\section*{Premises and conventions}

I derive the electron density, the term and the multipole moments of a full subshell, and of a half-filled subshell of maximal spin, from three premises.

\begin{enumerate}
\item The electrons are nonrelativistic and move about a fixed point nucleus at the origin. There is no external field and no spin--orbit coupling.
\item Each electron occupies a central-field spin orbital
\begin{equation}
\psi_{nlmm_s} = R_{nl}(r)\,Y_{lm}(\Omega)\,\chi_{m_s}, \qquad \int_0^\infty R_{nl}^2\,r^2\,dr = 1,
\label{orb}
\end{equation}
with $\Omega=(\theta,\phi)$, $m=-l,\dots,l$ and $m_s=\pm\frac12$. The spin orbitals are orthonormal. The radial function is real, decays exponentially, and is the same for all $m$ and $m_s$ of the subshell $nl$.
\item The state of the atom is a Slater determinant of these spin orbitals, or a linear combination of determinants that agree in the number of electrons in each subshell.
\end{enumerate}

I call the $2l+1$ spin orbitals with given $n$, $l$ and $m_s$ a block. A full subshell consists of two complete blocks and holds $4l+2$ electrons. A half-filled subshell holds $2l+1$ electrons, and in its high-spin determinant they fill the spin-up block. The electron charge is $-e$, angular momenta are in units of $\hbar$, and levels are written ${}^{2S+1}L_J$.

The spherical harmonics are orthonormal on the unit sphere and carry the Condon--Shortley phase. They have the form
\begin{equation}
Y_{lm} = N_{lm}\,\sin^{|m|}\theta\;P_l^{(|m|)}(\cos\theta)\,\mathrm{e}^{im\phi},
\label{form}
\end{equation}
where $P_l^{(j)}$ is the $j$th derivative of the Legendre polynomial, $P_l(1)=1$, and $P_l^{(j)}(1)\neq0$ for $j\le l$. The constants are real, with $|N_{l,-m}|=|N_{lm}|$ and $N_{l0}=\sqrt{(2l+1)/4\pi}$. The one-electron angular momentum operators are
\begin{equation}
\ell_z = -i\,\partial_\phi, \qquad \ell_\pm = \ell_x \pm i\ell_y = \mathrm{e}^{\pm i\phi}\left(\pm\partial_\theta + i\cot\theta\,\partial_\phi\right).
\label{ops}
\end{equation}
They act as $\ell_z Y_{lm} = mY_{lm}$ and
\begin{equation}
\ell_+ Y_{lm} = c_m Y_{l,m+1}, \qquad \ell_- Y_{lm} = c_{m-1} Y_{l,m-1}, \qquad c_m = \sqrt{l(l+1)-m(m+1)},
\label{ladder}
\end{equation}
so that $c_l = c_{-l-1} = 0$.

\section*{The sum over $m$}

I start from a function of two directions,
\begin{equation}
K_l(\Omega,\Omega') = \sum_{m=-l}^{l} Y_{lm}(\Omega)\,Y_{lm}^*(\Omega'),
\end{equation}
and show that it is unchanged when both directions are rotated together. Complex conjugation of \eqref{ops} gives, for any smooth function $f$,
\begin{equation}
\ell_z f^* = -(\ell_z f)^*, \qquad \ell_\pm f^* = -(\ell_\mp f)^*.
\label{conj}
\end{equation}
I mark with a prime the operators that act on $\Omega'$. Each term of $K_l$ takes a factor $m$ from $\ell_z$ and a factor $-m$ from $\ell_z'$, so $(\ell_z+\ell_z')K_l = 0$. For the raising operators, \eqref{ladder} and \eqref{conj} give
\begin{equation}
(\ell_+ + \ell_+')K_l = \sum_{m=-l}^{l-1} c_m Y_{l,m+1}(\Omega)\,Y_{lm}^*(\Omega') - \sum_{m=-l+1}^{l} c_{m-1} Y_{lm}(\Omega)\,Y_{l,m-1}^*(\Omega').
\end{equation}
Replacing $m$ by $m+1$ in the second sum turns it into the first, so the difference is zero. For the lowering operators I get
\begin{equation}
(\ell_- + \ell_-')K_l = \sum_{m=-l+1}^{l} c_{m-1} Y_{l,m-1}(\Omega)\,Y_{lm}^*(\Omega') - \sum_{m=-l}^{l-1} c_m Y_{lm}(\Omega)\,Y_{l,m+1}^*(\Omega'),
\end{equation}
which vanishes by the same shift in the first sum.

All three components of $\boldsymbol\ell+\boldsymbol\ell'$ therefore annihilate $K_l$. A joint rotation through an angle $\alpha$ about a unit vector $\mathbf n$ is the operator $\exp[-i\alpha\,\mathbf n\cdot(\boldsymbol\ell+\boldsymbol\ell')]$, so it leaves $K_l$ unchanged. I use this freedom to carry $\Omega'$ to the north pole, whereupon the polar angle of $\Omega$ becomes the angle $\gamma$ between the two directions. At the pole the factor $\sin^{|m|}\theta$ in \eqref{form} removes every term with $m\neq0$. The remaining term is $N_{l0}^2 P_l(\cos\gamma)P_l(1)$, which gives the addition theorem
\begin{equation}
\sum_{m=-l}^{l} Y_{lm}(\Omega)\,Y_{lm}^*(\Omega') = \frac{2l+1}{4\pi}\,P_l(\cos\gamma).
\label{add}
\end{equation}
Setting $\Omega'=\Omega$ makes $\gamma=0$, and I obtain Uns\"old's theorem:
\begin{equation}
\sum_{m=-l}^{l} |Y_{lm}(\Omega)|^2 = \frac{2l+1}{4\pi}.
\label{unsold}
\end{equation}
Both sides integrate over the sphere to $2l+1$, the number of normalised functions in the sum. If I pass to other orthonormal combinations $y_a = \sum_m U_{am}Y_{lm}$, unitarity gives $\sum_a U_{am}U_{am'}^* = \delta_{mm'}$ and hence $\sum_a |y_a|^2 = \sum_m |Y_{lm}|^2$. The theorem thus holds for real orbitals too, and for any choice of the $z$ axis.

\section*{One-electron operators on determinants}

For $N$ electrons with space and spin coordinates $x_i$, the determinant is
\begin{equation}
\Psi = |\psi_1 \cdots \psi_N| = \frac{1}{\sqrt{N!}} \sum_\tau \operatorname{sgn}(\tau) \prod_{i=1}^{N} \psi_{\tau(i)}(x_i),
\end{equation}
where $\tau$ runs over the permutations. I need three rules for an operator $O = \sum_i o(i)$ that is a sum of identical one-electron operators.

First, $O$ is symmetric in the electrons and so commutes with the antisymmetrisation. On a product of orbitals it acts on one factor at a time, whence
\begin{equation}
O\Psi = \sum_{a=1}^{N} |\psi_1 \cdots (o\psi_a) \cdots \psi_N|.
\label{act}
\end{equation}

Second, the expectation value of $o(i)$ is a double sum over permutations. The integrals over the other $N-1$ electrons vanish by orthogonality unless the two permutations agree on those electrons, and then they agree on electron $i$ as well. A given orbital sits at position $i$ in $(N-1)!$ permutations, and there are $N$ positions. These factors cancel the $1/N!$, leaving
\begin{equation}
\langle\Psi|O|\Psi\rangle = \sum_{a=1}^{N} \langle\psi_a|o|\psi_a\rangle.
\label{mean}
\end{equation}

Third, $O$ has no matrix element between two determinants that differ in two or more spin orbitals, because every term then contains a vanishing overlap among the other $N-1$ electrons.

\section*{The density}

The number density $\rho(\mathbf r)$ is the expectation value of $\sum_i \delta(\mathbf r-\mathbf r_i)$. By \eqref{mean} it is the sum of the densities of the occupied orbitals, so the subshells contribute additively. Let $w_m = 0$, $1$ or $2$ be the number of electrons of subshell $nl$ with magnetic quantum number $m$. Premise 2 lets me take the radial factor out of the sum:
\begin{equation}
\rho_{nl}(\mathbf r) = R_{nl}(r)^2 \sum_{m=-l}^{l} w_m\,|Y_{lm}(\Omega)|^2.
\label{rho}
\end{equation}
A full subshell has $w_m=2$ for every $m$, and the high-spin determinant of a half-filled subshell has $w_m=1$ for every $m$. With \eqref{unsold} I find
\begin{equation}
\rho_{nl}^{\mathrm{full}} = \frac{4l+2}{4\pi}\,R_{nl}(r)^2, \qquad \rho_{nl}^{\mathrm{half}} = \frac{2l+1}{4\pi}\,R_{nl}(r)^2.
\label{sph}
\end{equation}
Both are independent of direction, whatever the radial function, and by \eqref{orb} they integrate to $4l+2$ and $2l+1$ electrons.

I can also determine which other occupations give a spherical density. Since $|Y_{l,-m}| = |Y_{lm}|$, the angular sum in \eqref{rho} equals
\begin{equation}
w_0\,|Y_{l0}|^2 + \sum_{m=1}^{l} (w_m + w_{-m})\,|Y_{lm}|^2.
\end{equation}
By \eqref{form}, $|Y_{lm}|^2$ begins at small $\theta$ with the power $\theta^{2m}$, so the functions with $m=0,\dots,l$ are linearly independent. The expansion of a constant in them is therefore unique, and \eqref{unsold} shows that its coefficients stand in the ratio $1:2:\dots:2$. The density \eqref{rho} is thus spherical if and only if
\begin{equation}
w_m + w_{-m} = 2w_0 \qquad (m=1,\dots,l).
\label{crit}
\end{equation}

I apply this to two determinants of five d electrons, listing the occupations from $m=-2$ to $m=2$. The pattern $(2,0,1,0,2)$ violates \eqref{crit}, so half filling does not by itself make a subshell spherical. The pattern $(0,0,1,2,2)$ satisfies \eqref{crit} but has $M_L = \sum_m m\,w_m = 6$, so a spherical density does not imply $L=0$. The term therefore needs its own proof.

\section*{The terms}

The total angular momenta $\mathbf L$ and $\mathbf S$ are sums of one-electron operators, and their commutation relations give
\begin{equation}
\mathbf L^2 = L_-L_+ + L_z(L_z+1), \qquad \mathbf S^2 = S_-S_+ + S_z(S_z+1).
\label{cas}
\end{equation}
Let $\Psi$ be any determinant made of complete blocks. Each block contributes $\sum_m m = 0$ to $M_L$, so $L_z\Psi = 0$. By \eqref{act} and \eqref{ladder}, $L_+\Psi$ is a sum of determinants in each of which one orbital $m$ has been replaced by $c_m$ times the orbital $m+1$ of the same block. For $m<l$ that orbital is already occupied, so the determinant contains it twice and vanishes. For $m=l$ the coefficient $c_l$ is zero. Hence $L_+\Psi = 0$, and \eqref{cas} gives
\begin{equation}
\mathbf L^2\Psi = 0, \qquad L=0.
\end{equation}

In a full subshell the two blocks contribute opposite amounts to $M_S$, so $S_z\Psi = 0$. The one-electron operator $s_+$ annihilates a spin-up orbital and turns a spin-down orbital into its spin-up partner, which is occupied. Thus $S_+\Psi = 0$, and $S=0$ by \eqref{cas}. With $L=S=0$ the total angular momentum is $J=0$. There is one way to place $4l+2$ electrons in $4l+2$ spin orbitals, so this state exhausts the configuration: a full subshell has the single term ${}^1\mathrm S_0$. Its parity is $(-1)^{l(4l+2)} = +1$.

In the high-spin determinant of a half-filled subshell every spin is up. Then $M_S = (2l+1)/2$, and $s_+$ annihilates each orbital, so $S_+\Psi = 0$. Equation \eqref{cas} gives
\begin{equation}
\mathbf S^2\Psi = \left(l+\tfrac12\right)\left(l+\tfrac32\right)\Psi, \qquad S = l+\tfrac12, \qquad 2S+1 = 2l+2.
\end{equation}
Together with $L=0$ this is the term ${}^{2l+2}\mathrm S$, with the single level $J = l+\frac12$ and parity $(-1)^{l(2l+1)} = (-1)^l$. No determinant of the configuration has a larger $M_S$, so this spin is maximal. Every term of this spin needs a state with $M_S = l+\frac12$, and there is one such determinant, so the term occurs once. Adding full subshells changes none of these quantum numbers, since they contribute nothing to $L_z$, $S_z$, $L_+\Psi$ or $S_+\Psi$.

\section*{The other spin components}

I now extend the density \eqref{sph} to all $2l+2$ states of the high-spin term, with any number of full subshells present. The operator $S_-$ gives zero on the full subshells by the argument used for $S_+$. In the half-filled subshell it reverses one up spin at a time and leaves $m$ unchanged. Applying it $p$ times produces each choice of $p$ reversed spins in $p!$ orders, so the normalised state is
\begin{equation}
|S, M_S=S-p\rangle = \binom{2l+1}{p}^{-1/2} \sum_{A} \Psi_A,
\label{comp}
\end{equation}
where $A$ runs over the sets of $p$ values of $m$, and $\Psi_A$ has spin down in those orbitals. Because $S_-$ commutes with $\mathbf L$ and with $\mathbf S^2$, this state belongs to the same term.

Two different $\Psi_A$ differ in at least two spin orbitals, so one-electron operators have no cross terms between them. Each $\Psi_A$ has $w_m=1$ for every $m$. The density of \eqref{comp} is therefore $\rho_{nl}^{\mathrm{half}}$ for every $M_S$. The density operator commutes with $S_z$ and so does not connect different $M_S$; any superposition of the states \eqref{comp} has the same spherical density.

The spin density $\boldsymbol\sigma(\mathbf r)$ is the expectation value of $\sum_i \mathbf s_i\,\delta(\mathbf r-\mathbf r_i)$. Its transverse components vanish in a state of definite $M_S$, because $s_x$ and $s_y$ change $M_S$ by one. In a full subshell the two blocks cancel in $\sigma_z$. In \eqref{comp} a given $m$ has its spin reversed in the fraction $p/(2l+1)$ of the determinants, so its mean spin is $\frac12 - p/(2l+1) = M_S/(2l+1)$. This is independent of $m$, and \eqref{unsold} gives
\begin{equation}
\sigma_z^{\mathrm{full}} = 0, \qquad \sigma_z^{\mathrm{half}} = \frac{M_S}{4\pi}\,R_{nl}(r)^2.
\label{spin}
\end{equation}

\section*{Multipole moments}

With $C_{kq} = \sqrt{4\pi/(2k+1)}\;Y_{kq}$, I define the electric multipole moments of a subshell about the nucleus by
\begin{equation}
Q_{kq} = -e \int \rho_{nl}(\mathbf r)\,r^k\,C_{kq}(\Omega)\,d^3r.
\label{Q}
\end{equation}
In this convention $Q_{20}$ is the integral of the charge density times $(3z^2-r^2)/2$. The radial integrals converge by premise 2. For a spherical density the angular integral separates, and orthogonality to the constant $Y_{00}$ gives $\int C_{kq}\,d\Omega = 4\pi\,\delta_{k0}\delta_{q0}$. For either density in \eqref{sph}, with $\nu$ electrons in the subshell,
\begin{equation}
Q_{kq} = -\nu e\,\delta_{k0}\,\delta_{q0}.
\label{Qzero}
\end{equation}
The monopole is the total charge, and every electric moment of rank $k\ge1$ vanishes.

Magnetic moments arise from the orbital current and from the spin density. Apart from $\mathrm{e}^{im\phi}$ the spatial orbital is real, so its probability current $(\hbar/m_e)\operatorname{Im}(\psi^*\nabla\psi)$ is azimuthal, $m_e$ being the electron mass. Summing over the subshell with \eqref{mean}, I get
\begin{equation}
j_\phi = \frac{\hbar\,R_{nl}^2}{m_e\,r\sin\theta} \sum_{m=-l}^{l} m\,w_m\,|Y_{lm}|^2.
\end{equation}
When all $w_m$ are equal, the terms $m$ and $-m$ cancel at every point. Neither the full nor the half-filled high-spin subshell has an orbital current, so neither has an orbital magnetic moment of any rank.

The spin magnetisation is $-g_s\mu_B\boldsymbol\sigma$, where $\mu_B$ is the Bohr magneton and the spin $g$ factor $g_s$ is taken positive. I define its multipole moments by
\begin{equation}
\mu_{kq} = -g_s\mu_B \int \boldsymbol\sigma\cdot\nabla\left(r^k C_{kq}\right) d^3r.
\end{equation}
For a full subshell they all vanish by \eqref{spin}. For the half-filled subshell the integrand is a spherical function times $\partial_z(r^kC_{kq})$. This derivative is a harmonic homogeneous polynomial of degree $k-1$, or zero, so its angular average vanishes unless $k=1$. For $k=1$ it vanishes for $q=\pm1$, while $rC_{10} = z$ gives $\partial_z z = 1$. The one moment that remains is the spin dipole,
\begin{equation}
\mu_z = \mu_{10} = -g_s\mu_B M_S.
\label{dip}
\end{equation}

\section*{The field felt by another electron}

I next show that complete blocks act on another electron as a central field. I write $\kappa = e^2/(4\pi\varepsilon_0)$ and use the Laplace expansion
\begin{equation}
\frac{1}{|\mathbf r-\mathbf r'|} = \sum_{k=0}^{\infty} \frac{r_<^k}{r_>^{k+1}}\,P_k(\cos\gamma),
\label{lap}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$. Multiplying \eqref{add}, taken for rank $j$, by $Y_{l'm'}(\Omega')$ and integrating gives
\begin{equation}
\int P_j(\cos\gamma)\,Y_{l'm'}(\Omega')\,d\Omega' = \frac{4\pi}{2j+1}\,\delta_{jl'}\,Y_{l'm'}(\Omega).
\label{proj}
\end{equation}
With $l'=0$, this removes all terms with $k\ge1$ when \eqref{lap} is integrated against a spherical density. The electrostatic energy of an electron in the field of the subshell is therefore a function of $r$ alone:
\begin{equation}
V(r) = \kappa\nu \left[\frac1r \int_0^r R_{nl}^2\,r'^2\,dr' + \int_r^\infty R_{nl}^2\,r'\,dr'\right].
\end{equation}

The Hartree--Fock exchange operator $X$ of one complete block gives zero on an orbital of opposite spin. On an orbital of the same spin with spatial part $\psi = u(r)Y_{l'm'}$ it is defined by
\begin{equation}
(X\psi)(\mathbf r) = \kappa\,R_{nl}(r) \int \frac{K_l(\Omega,\Omega')\,R_{nl}(r')\,\psi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.
\end{equation}
I insert \eqref{add} and \eqref{lap} and expand each product of Legendre polynomials as
\begin{equation}
P_lP_k = \sum_j (2j+1)\,A_{lkj}\,P_j, \qquad A_{lkj} = \frac12 \int_{-1}^{1} P_l\,P_k\,P_j\,dx.
\end{equation}
Equation \eqref{proj} selects $j=l'$ and cancels the factors $2j+1$ and $4\pi$. The coefficient $A_{lkl'}$ vanishes for $k>l+l'$, since $P_k$ is orthogonal to polynomials of lower degree. I am left with
\begin{equation}
X\psi = \kappa\,(2l+1)\,R_{nl}(r)\,Y_{l'm'}(\Omega) \sum_{k=0}^{l+l'} A_{lkl'} \int_0^\infty \frac{r_<^k}{r_>^{k+1}}\,R_{nl}(r')\,u(r')\,r'^2\,dr'.
\end{equation}
Both $V$ and $X$ thus preserve $l'$ and $m'$ and act on the radial function in a way that is independent of $m'$. The mean field of complete blocks is consequently consistent with the separated form \eqref{orb}. A full subshell acts equally on both spins. A half-filled spin-up block exchanges with spin-up electrons and not with spin-down ones, so in its presence the common radial function for the two spins remains a constraint imposed by premise 2.

\section*{Result}

Under premises 1 to 3, Uns\"old's theorem \eqref{unsold} gives a full subshell the spherical density $(4l+2)R_{nl}^2/4\pi$. Such a subshell has the single term ${}^1\mathrm S_0$ and no electric or magnetic multipole moment of rank $k\ge1$. A half-filled subshell of maximal spin has the term ${}^{2l+2}\mathrm S$ and the spherical density $(2l+1)R_{nl}^2/4\pi$ in every state of that term. It has no electric moment of rank $k\ge1$ and no orbital current, and it carries the spin dipole \eqref{dip}.

\section*{Numerical illustration: Mn $3d^5\;{}^6\mathrm S$}

I take manganese, $Z=25$, in the configuration $1s^2\,2s^2\,2p^6\,3s^2\,3p^6\,3d^5\,4s^2$. Every subshell other than $3d$ is full. With $l=2$ the high-spin term has $L=0$, $S=\frac52$ and even parity, so it is ${}^6\mathrm S_{5/2}$. It accounts for six of the $\binom{10}{5} = 252$ states of the configuration.

With $x=\cos\theta$ the angular densities are
\begin{equation}
|Y_{20}|^2 = \frac{5}{16\pi}(3x^2-1)^2, \quad |Y_{2,\pm1}|^2 = \frac{15}{8\pi}x^2(1-x^2), \quad |Y_{2,\pm2}|^2 = \frac{15}{32\pi}(1-x^2)^2.
\label{dorb}
\end{equation}
Their sum over the five values of $m$ is
\begin{equation}
\frac{5}{16\pi}\left[(9x^4-6x^2+1) + (12x^2-12x^4) + (3-6x^2+3x^4)\right] = \frac{5}{4\pi},
\end{equation}
in agreement with \eqref{unsold}. For the radial function I assume the normalised model form
\begin{equation}
R_{3d}^2 = \frac{(2\zeta)^7}{6!}\,r^4\,\mathrm{e}^{-2\zeta r}, \qquad \langle r^k\rangle = \int_0^\infty R_{3d}^2\,r^{k+2}\,dr = \frac{(6+k)!}{6!\,(2\zeta)^k},
\end{equation}
with an assumed exponent $\zeta = 4$~\AA$^{-1}$. The lengths, densities and electric moments below are those of this model.

The radial probability $r^2R_{3d}^2$ has the logarithmic derivative $6/r-2\zeta$, so it peaks at $r_p = 3/\zeta = 0.750$~\AA. There $R_{3d}^2 = 2.28$~\AA$^{-3}$, and \eqref{sph} gives a $3d$ density of $0.909$~\AA$^{-3}$ in every direction. The table lists the separate contributions from \eqref{dorb} at $r_p$, in \AA$^{-3}$, with the orbitals $\pm m$ added together. Its last column is the density of the determinant $\Psi'$ with occupations $(2,0,1,0,2)$ and the same radial function.

The direction cosine $\cos\theta$ runs from pole to pole in the figure, which shows these densities at the fixed radius $r_p = 0.750$~\AA\ for $\zeta = 4$~\AA$^{-1}$. The contributions of $m=0$, $\pm1$ and $\pm2$ each vary strongly with direction, yet their sum in the ${}^6\mathrm S$ term is constant at $0.909$~\AA$^{-3}$. The determinant $\Psi'$ has five electrons too, but its density is not spherical and peaks at $1.59$~\AA$^{-3}$ on the equator.

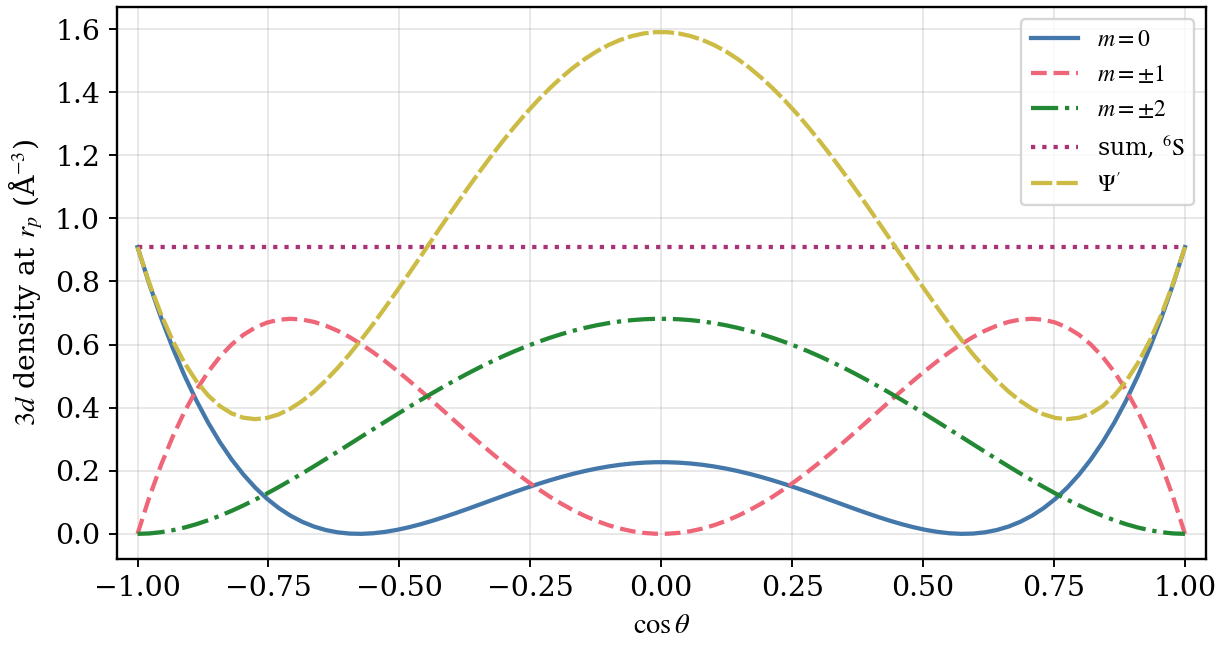

\begin{center}
\begin{tabular}{cccccc}
$\cos\theta$ & $m=0$ & $m=\pm1$ & $m=\pm2$ & sum, ${}^6\mathrm S$ & $\Psi'$ \\
\hline
$0$ & 0.227 & 0 & 0.682 & 0.909 & 1.591 \\
$1/3$ & 0.101 & 0.269 & 0.539 & 0.909 & 1.178 \\
$2/3$ & 0.025 & 0.673 & 0.210 & 0.909 & 0.446 \\
$1$ & 0.909 & 0 & 0 & 0.909 & 0.909
\end{tabular}
\end{center}

The densities \eqref{dorb} are independent of $\phi$ and are even polynomials of degree four in $x$. Their moments \eqref{Q} therefore vanish unless $q=0$ and $k=0$, $2$ or $4$, and
\begin{equation}
Q_{k0} = -e\,\langle r^k\rangle \sum_m w_m\,b_{km}, \qquad b_{km} = 2\pi \int_{-1}^{1} |Y_{2m}|^2\,P_k(x)\,dx.
\end{equation}
Integrating the polynomials for $|m|=0,1,2$ in turn, I find $b_{2m} = \frac27, \frac17, -\frac27$ and $b_{4m} = \frac27, -\frac{4}{21}, \frac{1}{21}$. The radial moments are $\langle r^2\rangle = 0.875$~\AA$^2$ and $\langle r^4\rangle = 1.23$~\AA$^4$. A single electron thus has $Q_{20}/e = -0.250$, $-0.125$ or $0.250$~\AA$^2$ for $|m|=0$, $1$ or $2$.

In $\Psi'$ the weighted sums of $b_{2m}$ and $b_{4m}$ are $-\frac67$ and $\frac{10}{21}$, which give $Q_{20}/e = 0.750$~\AA$^2$ and $Q_{40}/e = -0.586$~\AA$^4$. In the ${}^6\mathrm S$ term they are
\begin{equation}
\frac27 + 2\cdot\frac17 - 2\cdot\frac27 = 0, \qquad \frac27 - 2\cdot\frac{4}{21} + 2\cdot\frac{1}{21} = 0,
\end{equation}
so both moments vanish for any $\zeta$, as \eqref{Qzero} requires. With an assumed $g_s = 2$, equation \eqref{dip} gives the $M_S=\frac52$ state of this spherical atom the magnetic moment $\mu_z = -5.0\,\mu_B$.